\section*{Curvature of a bonded bilayer strip}

Two bonded layers that seek different lengths share one length at their interface, and the strip bends. This tutorial derives the curvature for any ratio of thicknesses and any ratio of stiffnesses. The derivation first treats a stack of $N$ layers, which leads to two linear equations, and then specialises to two layers. The worked case is a released microcantilever with a metal layer on a dielectric layer.

\subsection*{1. Premises and sign convention}

The coordinate $x$ runs along the strip and $z$ runs through its thickness, with $z=0$ at half the total thickness $h$. Layer $i$ has thickness $h_i$, Young's modulus $E_i>0$ and centre height $z_i$. The premises are as follows.

\begin{enumerate}
\item Each layer is homogeneous and linearly elastic, and the layers do not slip on each other.
\item All strains are measured from one flat reference state. A free layer $i$ would have the uniform strain $e_i$, called its stress-free strain.
\item The stress $\sigma$ along $x$ is the only nonzero stress component, and it depends on $z$ alone. The model uses this stress state up to the ends of the strip.
\item Plane cross-sections stay plane and perpendicular to the bent fibres.
\item The strains $e_i$, the strain at $z=0$ and the product of curvature and thickness are small. Only terms of first order in them are kept.
\item No external force or moment acts on the strip, apart from a possible clamp at one end.
\end{enumerate}

In the bilayer, layer 1 lies above layer 2, so that $z$ points from layer 2 to layer 1. The curvature $\kappa$ is positive when the upper face is convex. The mismatch strain is
\begin{equation}
\Delta e=e_1-e_2 .
\label{eq:mismatch}
\end{equation}
A positive $\Delta e$ means that layer 1, if free, would be the longer one.

\subsection*{2. Strain across the thickness}

Take a segment of reference length $\ell$ and bend it into an arc of radius $R$ and opening angle $\theta$, with the upper face convex. The fibre at $z=0$ has strain $\varepsilon_0$, so its length is
\begin{equation}
R\theta=\ell(1+\varepsilon_0).
\end{equation}
The fibre at height $z$ lies on an arc of radius $R+z$. The change of $z$ by the strain through the thickness would alter its length at second order and is dropped. Its strain is therefore
\begin{equation}
\varepsilon(z)=\frac{(R+z)\theta}{\ell}-1
=\varepsilon_0+(1+\varepsilon_0)\frac{z}{R}.
\end{equation}
The product $\varepsilon_0 z/R$ is of second order. With $\kappa=1/R$ the first-order result is
\begin{equation}
\varepsilon(z)=\varepsilon_0+\kappa z .
\label{eq:strain}
\end{equation}
The same line describes bending the other way, with negative $\kappa$. Because the layers do not slip, one pair $(\varepsilon_0,\kappa)$ serves the whole stack.

\subsection*{3. Stress and equilibrium}

Stress arises from the difference between the actual strain and the stress-free strain. Hooke's law for uniaxial stress gives, inside layer $i$,
\begin{equation}
\sigma_i(z)=E_i\left(\varepsilon_0+\kappa z-e_i\right).
\label{eq:stress}
\end{equation}

Now cut the strip at any $x$ and consider the part that ends at a free end. No external load acts on this part, so the stress on the cut must have zero resultant force and zero resultant moment. The width is the same for all layers and cancels:
\begin{equation}
\sum_{i=1}^{N}\int_{z_i-h_i/2}^{z_i+h_i/2}\sigma_i\,dz=0,
\qquad
\sum_{i=1}^{N}\int_{z_i-h_i/2}^{z_i+h_i/2}\sigma_i\,z\,dz=0 .
\label{eq:balance}
\end{equation}
A clamp at the other end does not change these conditions, because it does not touch the part considered.

The integrals over one layer are
\begin{equation}
\int dz=h_i,\qquad
\int z\,dz=h_i z_i,\qquad
\int z^2\,dz=h_i z_i^2+\frac{h_i^3}{12}.
\label{eq:moments}
\end{equation}

\subsection*{4. Two linear equations for $N$ layers}

Define the stretching stiffness per width of a layer, $a_i=E_ih_i$, and the sums
\begin{equation}
A=\sum_i a_i,\qquad
B=\sum_i a_i z_i,\qquad
D=\sum_i a_i\left(z_i^2+\frac{h_i^2}{12}\right),
\label{eq:ABD}
\end{equation}
\begin{equation}
P=\sum_i a_i e_i,\qquad
Q=\sum_i a_i z_i e_i .
\label{eq:PQ}
\end{equation}
Inserting \eqref{eq:stress} and \eqref{eq:moments} into \eqref{eq:balance} yields
\begin{equation}
A\varepsilon_0+B\kappa=P,\qquad
B\varepsilon_0+D\kappa=Q .
\label{eq:linear}
\end{equation}
The first equation is the force balance and the second the moment balance. To eliminate $\varepsilon_0$, multiply the second by $A$, the first by $B$, and subtract:
\begin{equation}
\kappa=\frac{AQ-BP}{AD-B^2}.
\label{eq:cramer}
\end{equation}

Both numerator and denominator can be written with differences between layers. The numerator is a double sum,
\begin{equation}
AQ-BP=\sum_i\sum_j a_ia_j\,(z_j-z_i)\,e_j .
\end{equation}
Exchanging the names $i$ and $j$ leaves the sum unchanged. The average of the two versions is
\begin{equation}
AQ-BP=\frac12\sum_i\sum_j a_ia_j(z_i-z_j)(e_i-e_j)
=\sum_{i<j}a_ia_j(z_i-z_j)(e_i-e_j),
\label{eq:num}
\end{equation}
since the terms with $i=j$ vanish and every pair occurs twice. The same exchange applied to the part of $AD-B^2$ that contains the centre heights gives
\begin{equation}
AD-B^2=\frac{A}{12}\sum_i a_ih_i^2+\sum_{i<j}a_ia_j(z_i-z_j)^2 .
\label{eq:den}
\end{equation}
Every $a_i$ is positive, so this denominator is positive and \eqref{eq:linear} has one solution. Moreover, \eqref{eq:num} and \eqref{eq:den} contain differences of heights alone. The curvature therefore does not depend on where the origin of $z$ is placed.

A stack that is mirror-symmetric about $z=0$ in thickness, modulus and stress-free strain has $B=0$ and $Q=0$, because the contributions at $z_i$ and $-z_i$ cancel. It then follows from \eqref{eq:linear} that $\kappa=0$. In this model, a film on the back of a substrate that matches the film on the front removes the curvature.

\subsection*{5. The bilayer formula}

For two layers, $h=h_1+h_2$. The centres lie at
\begin{equation}
z_1=\frac{h}{2}-\frac{h_1}{2}=\frac{h_2}{2},\qquad
z_2=-\frac{h}{2}+\frac{h_2}{2}=-\frac{h_1}{2},
\end{equation}
and hence $z_1-z_2=h/2$. There is one pair of layers, and \eqref{eq:cramer} becomes
\begin{equation}
\kappa=\frac{a_1a_2\,(h/2)\,\Delta e}
{\dfrac{(a_1+a_2)(a_1h_1^2+a_2h_2^2)}{12}+\dfrac{a_1a_2h^2}{4}} .
\end{equation}
Multiply numerator and denominator by $12/(a_1a_2)$:
\begin{equation}
\kappa=\frac{6h\,\Delta e}
{3h^2+\dfrac{(a_1+a_2)(a_1h_1^2+a_2h_2^2)}{a_1a_2}} .
\label{eq:intermediate}
\end{equation}

Introduce the ratios
\begin{equation}
m=\frac{h_1}{h_2},\qquad n=\frac{E_1}{E_2},
\end{equation}
so that $a_1/a_2=mn$. The two factors in the last term of \eqref{eq:intermediate} are then
\begin{equation}
\frac{a_1+a_2}{a_2}=1+mn,\qquad
\frac{a_1h_1^2+a_2h_2^2}{a_1}=h_2^2\left(m^2+\frac{1}{mn}\right).
\end{equation}
Finally, $h_2=h/(1+m)$. Inserting this and multiplying numerator and denominator by $(1+m)^2/h$ gives the Timoshenko formula
\begin{equation}
\boxed{\;
\kappa=\frac{6\,\Delta e\,(1+m)^2}
{h\left[3(1+m)^2+(1+mn)\left(m^2+\dfrac{1}{mn}\right)\right]}\;}
\label{eq:timoshenko}
\end{equation}
All other factors are positive, so $\kappa$ has the sign of $\Delta e$. The layer with the larger stress-free strain is on the convex side.

\subsection*{6. The largest curvature at fixed total thickness}

Multiplying out the product in \eqref{eq:timoshenko} gives
\begin{equation}
(1+mn)\left(m^2+\frac1{mn}\right)=1+m^2+m^3n+\frac1{mn}.
\end{equation}
Subtract $(1+m)^2=1+2m+m^2$. The remainder is a square divided by a positive number:
\begin{equation}
m^3n-2m+\frac{1}{mn}=\frac{(m^2n-1)^2}{mn}.
\end{equation}
The curvature is therefore also
\begin{equation}
\kappa=\frac{6\,\Delta e}{h}\left[4+\frac{(m^2n-1)^2}{mn(1+m)^2}\right]^{-1}.
\label{eq:square}
\end{equation}
The second term in the bracket cannot be negative. For given $h$ and $\Delta e$ this proves
\begin{equation}
|\kappa|\le\frac{3|\Delta e|}{2h},
\label{eq:bound}
\end{equation}
with equality for nonzero $\Delta e$ when $m^2n=1$, that is, when $E_1h_1^2=E_2h_2^2$. Layers of equal thickness and equal modulus meet this condition and give $\kappa=3\Delta e/(2h)$. If the moduli differ, the stiffer layer must be the thinner one to reach the bound.

The peak of the curvature moves to smaller $m$ as $n$ grows, but its height stays the same. The curves show $\kappa h/\Delta e$ from \eqref{eq:timoshenko} against the thickness ratio, with $h$ and $\Delta e$ held fixed, for the modulus ratios 0.1, 1 and 10. Each touches the bound 3/2 once, at $m=1/\sqrt n$, and falls towards zero when either layer becomes very thin.

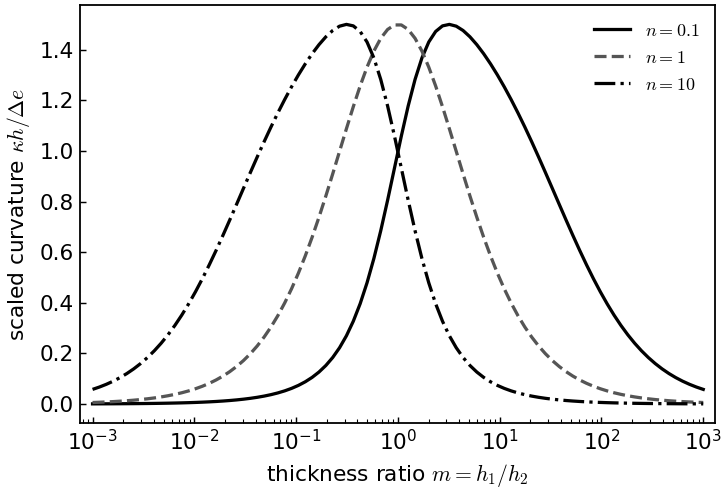

\subsection*{7. The thin-film limit}

Let layer 1 be a film on a substrate, layer 2. To compare with the thin-film result, hold $h_2$, $n$ and $\Delta e$ fixed. Put $h=h_2(1+m)$ into \eqref{eq:timoshenko} and multiply numerator and denominator by $mn$:
\begin{equation}
\kappa=\frac{6\,\Delta e\,mn}{h_2}\;
\frac{1+m}{1+4mn+6m^2n+4m^3n+m^4n^2}.
\label{eq:film}
\end{equation}
The second fraction tends to 1 as $m\to0$. The leading term is the Stoney curvature
\begin{equation}
\kappa_{\mathrm S}=\frac{6E_1h_1\,\Delta e}{E_2h_2^2},
\label{eq:stoney}
\end{equation}
and expanding the second fraction to first order in $m$ gives
\begin{equation}
\frac{\kappa}{\kappa_{\mathrm S}}=1+(1-4n)m+O(m^2).
\label{eq:correction}
\end{equation}
The first-order correction vanishes for $n=1/4$. For a larger modulus ratio the Stoney curvature is too large at small $m$.

The film stress in this limit follows from \eqref{eq:linear}. As $h_1\to0$, the substrate determines the strain, so $\varepsilon_0\to e_2$ and $\kappa\to0$. Equation \eqref{eq:stress} then gives the film stress $\sigma_{\mathrm f}=-E_1\Delta e$, and
\begin{equation}
\kappa_{\mathrm S}=-\frac{6\sigma_{\mathrm f}h_1}{E_2h_2^2}.
\end{equation}
With tension counted positive, a compressed film lies on the convex side.

\subsection*{8. From a strip to a plate}

Suppose instead that the stack is a plate with free edges, that each layer is isotropic with Poisson ratio $\nu_i$, and that stress-free strain and curvature are equal in the two in-plane directions. Let the deflection be small enough for linear plate theory. With zero stress along $z$, Hooke's law reads
\begin{equation}
\varepsilon-e_i=\frac{\sigma_{xx}-\nu_i\sigma_{yy}}{E_i}
=\frac{\sigma_{yy}-\nu_i\sigma_{xx}}{E_i}.
\end{equation}
The equality of the two expressions requires $\sigma_{xx}=\sigma_{yy}=\sigma$, and
\begin{equation}
\sigma=\frac{E_i}{1-\nu_i}\,(\varepsilon-e_i).
\end{equation}
This is \eqref{eq:stress} with $E_i$ replaced by the biaxial modulus $E_i/(1-\nu_i)$. The balances of force and moment keep their form in each direction. Formula \eqref{eq:timoshenko} thus holds for the plate if $n$ is the ratio of the biaxial moduli.

\subsection*{9. Illustration: a metal--dielectric microcantilever}

Consider a model cantilever that is flat and free of stress at its initial temperature and is then heated uniformly by 100 K. Layer 1, on top, is a metal and layer 2 is a dielectric. The following parameters are assumed:

\begin{itemize}
\item metal: thickness 500 nm, Young's modulus 80 GPa, linear expansion coefficient 20 $\mu$m\,m$^{-1}$\,K$^{-1}$;
\item dielectric: thickness 1000 nm, Young's modulus 160 GPa, linear expansion coefficient 3 $\mu$m\,m$^{-1}$\,K$^{-1}$;
\item cantilever length $L$: 100 $\mu$m.
\end{itemize}

Moduli and expansion coefficients $\alpha_i$ are taken as constant over the temperature step $\Delta T$. The stress-free strains are then $e_i=\alpha_i\Delta T$, and
\begin{equation}
\Delta e=(\alpha_1-\alpha_2)\Delta T .
\end{equation}
This mismatch is 0.170\%. The thickness ratio $m$ is 0.500 and the modulus ratio $n$ is 0.500. Formula \eqref{eq:timoshenko} gives a curvature of 1.27 mm$^{-1}$, or a radius of 0.788 mm. The metal is on the convex side, so the free end moves down, towards the dielectric side.

To find the tip deflection, note that the tangent starts horizontal at the clamp and has turned by the angle $\kappa s$ at arc length $s$. With $\varepsilon_0$ neglected against 1, the total arc length is $L$, and the downward displacement is
\begin{equation}
\delta=\int_0^L\sin(\kappa s)\,ds=\frac{1-\cos(\kappa L)}{\kappa}.
\end{equation}
Its value is 6.33 $\mu$m.

The Stoney expression \eqref{eq:stoney} would give 2.55 mm$^{-1}$, which is 2.01 times the curvature from the full formula. The bound \eqref{eq:bound} for the same total thickness is 1.70 mm$^{-1}$, and it would be reached at a thickness ratio of 1.41.

The stresses at the interface follow from the force balance in \eqref{eq:linear}, which for two layers reads
\begin{equation}
\varepsilon_0=\frac{E_1h_1e_1+E_2h_2e_2-\tfrac12\kappa h_1h_2(E_1-E_2)}
{E_1h_1+E_2h_2}.
\end{equation}
The interface lies at $z=(h_2-h_1)/2$. There \eqref{eq:stress} gives a compressive stress of 73.3 MPa in the metal and a tensile stress of 125 MPa in the dielectric. At the upper face the metal is still compressed, by 22.5 MPa. At the lower face the dielectric carries a compressive stress of 77.5 MPa, so its stress changes sign within the layer.